# Thinning law for the first hard breakdown

## Statement

A dielectric film under constant voltage collects breakdown spots in the course of time. Each spot is either soft or hard. Let $T_1$ be the time of the first breakdown of either kind and $T_h$ the time of the first hard one. If the spots form a Poisson process whose first event is Weibull distributed with slope $\beta$ and scale $\tau$, and if each spot is hard with probability $p$ independently of everything else, then

$$
P(T_h>t)=\exp\!\left[-\left(\frac{t}{\tau_h}\right)^{\beta}\right],\qquad \tau_h=\tau\,p^{-1/\beta}. \tag{1}
$$

The first hard breakdown thus has the slope of the first breakdown and, for $p<1$, a longer scale. The derivation starts from independent cells of the film, obtains the Poisson process from them, and then selects the hard events.

## Premises and conventions

Time $t\ge 0$ counts from the start of the stress. $P$ denotes a probability and $E$ an expectation. The scale of a Weibull law is the time at which the surviving fraction is $1/e$. The symbols satisfy $\beta>0$, $\tau>0$ and $0<p\le 1$. The abbreviation

$$
H(t)=\left(\frac{t}{\tau}\right)^{\beta} \tag{2}
$$

is the cumulative hazard of the first breakdown. The premises are these.

1. **Cells.** The film consists of $N$ equal cells. Each cell breaks at most once, and the breakdown times of the cells are independent. A cell is still intact at time $t$ with probability $e^{-H(t)/N}$.
2. **No feedback.** Until the first hard breakdown, the spots already formed leave the voltage and the breakdown law of the intact cells unchanged.
3. **Hardness.** A spot is hard with probability $p$ and soft with probability $1-p$, independently of the other spots and of all breakdown times.
4. **Many cells.** $N\to\infty$ at fixed $t$, $\beta$, $\tau$ and $p$.

Premise 2 makes no claim about the time after a hard breakdown. For the calculation, the cell times are continued beyond it by the law of premise 1. This continuation leaves $T_h$ unchanged, because $T_h$ is fixed as soon as the first hard spot appears.

## From cells to a Poisson process

The film has no breakdown up to $t$ when all $N$ cells are intact. Independence gives

$$
P(T_1>t)=\left(e^{-H(t)/N}\right)^N=e^{-H(t)}, \tag{3}
$$

which is the Weibull law with slope $\beta$ and scale $\tau$ for every $N$.

For the later breakdowns, take times $0=t_0<t_1<\dots<t_J$ and write $H_j=H(t_j)$. A given cell breaks in the interval $(t_{j-1},t_j]$ with probability

$$
q_j=e^{-H_{j-1}/N}-e^{-H_j/N}.
$$

Let $K_j$ be the number of cells that break in this interval. One cell contributes the factor $z_j$ to the product $z_1^{K_1}\cdots z_J^{K_J}$ if it breaks in interval $j$, and the factor 1 if it breaks in none of the intervals. Its mean factor is therefore $1-\sum_j(1-z_j)q_j$. Since the cells are independent, the joint generating function for $0\le z_j\le 1$ is

$$
E\!\left[\prod_{j=1}^{J} z_j^{K_j}\right]=\left[1-\sum_{j=1}^{J}(1-z_j)\,q_j\right]^N. \tag{4}
$$

Expansion of the exponentials in $1/N$ gives $Nq_j\to H_j-H_{j-1}$. The sum in (4) is then of order $1/N$, and $\ln(1-x)=-x+O(x^2)$ yields

$$
E\!\left[\prod_{j=1}^{J} z_j^{K_j}\right]\;\longrightarrow\;\prod_{j=1}^{J}\exp\!\left[-(1-z_j)(H_j-H_{j-1})\right]. \tag{5}
$$

Each factor is the generating function of a Poisson variable with mean $H_j-H_{j-1}$, and the product form means that the counts in disjoint intervals are independent. By the continuity theorem for generating functions, the counts converge in distribution to those of a Poisson process with mean count $H(t)$. This limit is the Weibull spot process. In particular, the number $K(t)$ of spots formed up to $t$ obeys

$$
P(K(t)=k)=e^{-H(t)}\frac{H(t)^k}{k!},\qquad k=0,1,2,\dots \tag{6}
$$

## Selecting the hard events

The event $T_h>t$ means that none of the spots formed up to $t$ is hard. Given $K(t)=k$, premise 3 assigns this event the probability $(1-p)^k$. Summation over $k$ with the weights (6) gives

$$
P(T_h>t)=\sum_{k=0}^{\infty}e^{-H}\frac{H^k}{k!}(1-p)^k
=e^{-H}e^{(1-p)H}=e^{-pH(t)}. \tag{7}
$$

The sum is the exponential series, which converges for every $H$. Insertion of (2) brings the factor $p$ into the scale:

$$
p\left(\frac{t}{\tau}\right)^{\beta}=\left(\frac{p^{1/\beta}\,t}{\tau}\right)^{\beta}=\left(\frac{t}{\tau\,p^{-1/\beta}}\right)^{\beta}.
$$

This proves (1). The exponent of $t$ is untouched, so the slope stays $\beta$. The scale grows because fewer events count.

## The same law from the order of the breakdowns

A second route sums over the position of the first hard spot in the sequence of breakdowns. Let $T_k$ be the time of the $k$-th breakdown. It exceeds $t$ when fewer than $k$ spots have formed, so (6) gives

$$
P(T_k>t)=\sum_{j=0}^{k-1}e^{-H}\frac{H^j}{j!}.
$$

On differentiation with respect to $t$, neighbouring terms cancel and the last one remains. With $H'=dH/dt$ the density of $T_k$ is

$$
f_k(t)=H'\,e^{-H}\frac{H^{k-1}}{(k-1)!}. \tag{8}
$$

The first hard spot is preceded by exactly $m$ soft ones with probability $p(1-p)^m$, and it is then breakdown number $m+1$. The hardness of the spots is independent of their times, so the density of $T_h$ is the weighted sum

$$
f_h(t)=\sum_{m=0}^{\infty}p(1-p)^m f_{m+1}(t)
=pH'e^{-H}\sum_{m=0}^{\infty}\frac{[(1-p)H]^m}{m!}=pH'e^{-pH}. \tag{9}
$$

This is $-d/dt$ of (7), as required. The mean number of soft spots before the first hard one follows from the same weights:

$$
\sum_{m=0}^{\infty}m\,p(1-p)^m=\frac{1-p}{p}. \tag{10}
$$

## Consequences for plots, quantiles and means

**Weibull plot.** Let $F_1=1-e^{-H}$ and $F_h=1-e^{-pH}$ be the failed fractions by the two criteria. Taking logarithms twice gives

$$
\ln[-\ln(1-F_h)]=\ln[-\ln(1-F_1)]+\ln p. \tag{11}
$$

Plotted against $\ln t$, both distributions are straight lines of slope $\beta$. For $p<1$ the line of the first hard breakdown lies lower by $\ln(1/p)$, or equivalently further right by $(1/\beta)\ln(1/p)$.

**Quantiles.** The time at which a fraction $F$ has failed follows by inversion of (1):

$$
t_h(F)=\tau\,p^{-1/\beta}\,[-\ln(1-F)]^{1/\beta}. \tag{12}
$$

For the first breakdown the factor $p^{-1/\beta}$ is absent. The ratio of the two times is thus $p^{-1/\beta}$ at every failed fraction.

**Means.** The mean of a positive time is the integral of its survival probability. With $u=(t/\tau)^\beta$ this gives

$$
E[T_1]=\int_0^\infty e^{-(t/\tau)^\beta}dt=\frac{\tau}{\beta}\int_0^\infty u^{1/\beta-1}e^{-u}du=\tau\,\Gamma\!\left(1+\frac1\beta\right),
\qquad E[T_h]=p^{-1/\beta}E[T_1]. \tag{13}
$$

**Single samples.** The factor $p^{-1/\beta}$ connects two distributions and does not connect the two times of one sample. The first breakdown is itself hard with probability $p$, and then $T_h=T_1$. The mean delay over all samples is $E[T_h]-E[T_1]$. Samples whose first breakdown is hard contribute zero to it, so for $p<1$ the mean delay among those whose first breakdown is soft is

$$
E[T_h-T_1\mid \text{first soft}]=\frac{p^{-1/\beta}-1}{1-p}\;\tau\,\Gamma\!\left(1+\frac1\beta\right). \tag{14}
$$

## What the premises contribute

**Finite number of cells.** For finite $N$, a cell has produced a hard spot by time $t$ with probability $p(1-e^{-H/N})$. Hence

$$
P_N(T_h>t)=\left[1-p\left(1-e^{-H/N}\right)\right]^N. \tag{15}
$$

Expansion of the logarithm to second order in $1/N$ gives

$$
\ln P_N(T_h>t)=-pH+\frac{p(1-p)H^2}{2N}+O(N^{-2}). \tag{16}
$$

The first term is the thinning law, and the second is the leading correction. As $t\to\infty$ at fixed $N$, (15) tends to $(1-p)^N$, the probability that every cell breaks softly. For $p<1$ this is positive, so the Weibull form of $T_h$ requires the limit of premise 4. The law (3) for $T_1$ does not.

**Constant hardness probability.** Let a spot formed at time $s$ be hard with a probability $p(s)$ that is continuous in $s$. A cell produces a hard spot by time $t$ with probability $\int_0^t p(s)\,\frac{H'(s)}{N}e^{-H(s)/N}ds$. The step from (4) to (5) then leads to

$$
P(T_h>t)=\exp\!\left[-\int_0^t p(s)H'(s)\,ds\right]. \tag{17}
$$

A Weibull law of the same slope $\beta$ requires the integral to equal $cH(t)$ with a constant $c$. Differentiation gives $p(t)=c$ for all $t>0$. Within this family the slope is therefore preserved if and only if the hardness probability is constant in time.

**Poisson process rather than fresh Weibull waits.** Suppose instead that the waits between successive breakdowns are independent Weibull times, each with slope $\beta$, scale $\tau$ and distribution function $F_1$. The first breakdown has the same law as before. The first hard one now occurs after a sum of $m$ waits with probability $p(1-p)^{m-1}$. The number of waits has mean $1/p$ and is independent of their lengths, so the mean time to the first hard breakdown is $E[T_1]/p$.

At short times, a sum of $m\ge2$ waits is below $t$ only if each wait is, which has probability at most $F_1^2$. The distribution function $G$ of the first hard breakdown therefore satisfies

$$
pF_1(t)\le G(t)\le pF_1(t)+(1-p)F_1(t)^2 .
$$

Hence $G(t)/(t/\tau)^\beta\to p$ as $t\to0$. If $G$ were a Weibull law, this limit would force the slope $\beta$ and the scale $\tau p^{-1/\beta}$, and its mean would be $p^{-1/\beta}E[T_1]$. For $p<1$ and $\beta\ne1$ this contradicts the mean $E[T_1]/p$. The thinning law thus rests on the Poisson process of spots and does not follow from a Weibull first breakdown alone.

## Illustration: a capacitor with an Al₂O₃ dielectric

Consider a model capacitor with an Al₂O₃ dielectric, a Weibull slope $\beta$ of 3 and a hard fraction $p$ of 0.3. The scale of the first breakdown is assumed to be $\tau$ = 10000 s, and the film is assumed to have $N$ = 10000 cells. The results below belong to this model. Those in the table use the limit $N\to\infty$.

The scale factor is $p^{-1/\beta}$ = 1.494, so (1) gives

$$
\tau_h=\tau\,p^{-1/\beta},
$$

with the value 1.494 × 10⁴ s. Equations (3), (7), (12) and (13) supply the comparison.

| Quantity | First breakdown | First hard breakdown |
|---|---|---|
| Weibull slope | 3 | 3 |
| Scale (s) | 10000 | 1.494 × 10⁴ |
| Mean time (s) | 8930 | 1.334 × 10⁴ |
| Time to a failed fraction of 0.01 (s) | 2158 | 3224 |
| Failed fraction at $t=\tau$ | 0.632 | 0.259 |

On the Weibull plot the line moves down by $\ln(1/p)$ = 1.20. By (10), a mean of 2.33 soft spots precedes the first hard one. Among capacitors whose first breakdown is soft, (14) gives a mean delay of 6300 s until the first hard breakdown.

The plot below is the Weibull plot of the failed fraction $F$ by the two criteria in the limit $N\to\infty$, for $\beta$ = 3, $p$ = 0.3 and $\tau$ = 10000 s. The two straight lines are parallel, with the line of the first hard breakdown lying lower. They reach the level $F=1-1/e$ at $t=\tau$ and $t=\tau_h$, respectively.

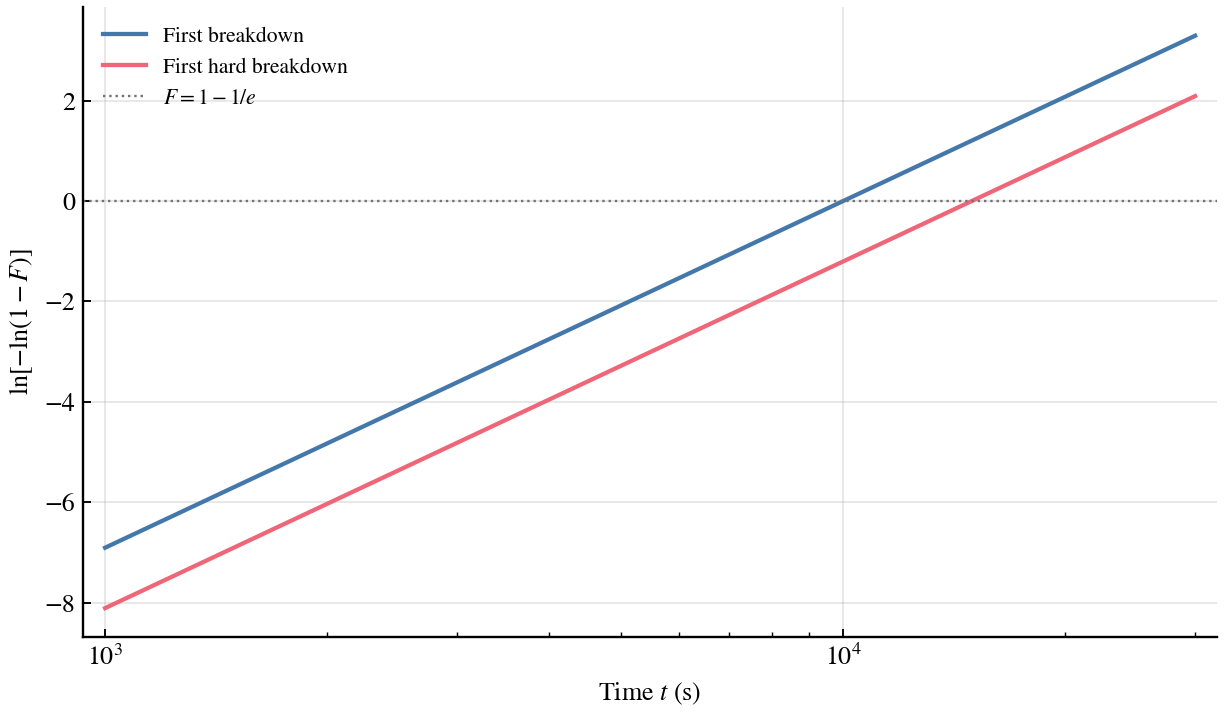

The finite number of cells can be checked at $t=\tau_h$, where $H=1/p$. There (15) exceeds the limiting survival probability $1/e$ by a relative amount of 1.2 × 10⁻⁴, in agreement with the leading correction $(1-p)/(2pN)$ from (16). Changing the criterion from the first breakdown to the first hard breakdown therefore multiplies every quantile of the limiting model by 1.494 and leaves its slope at 3.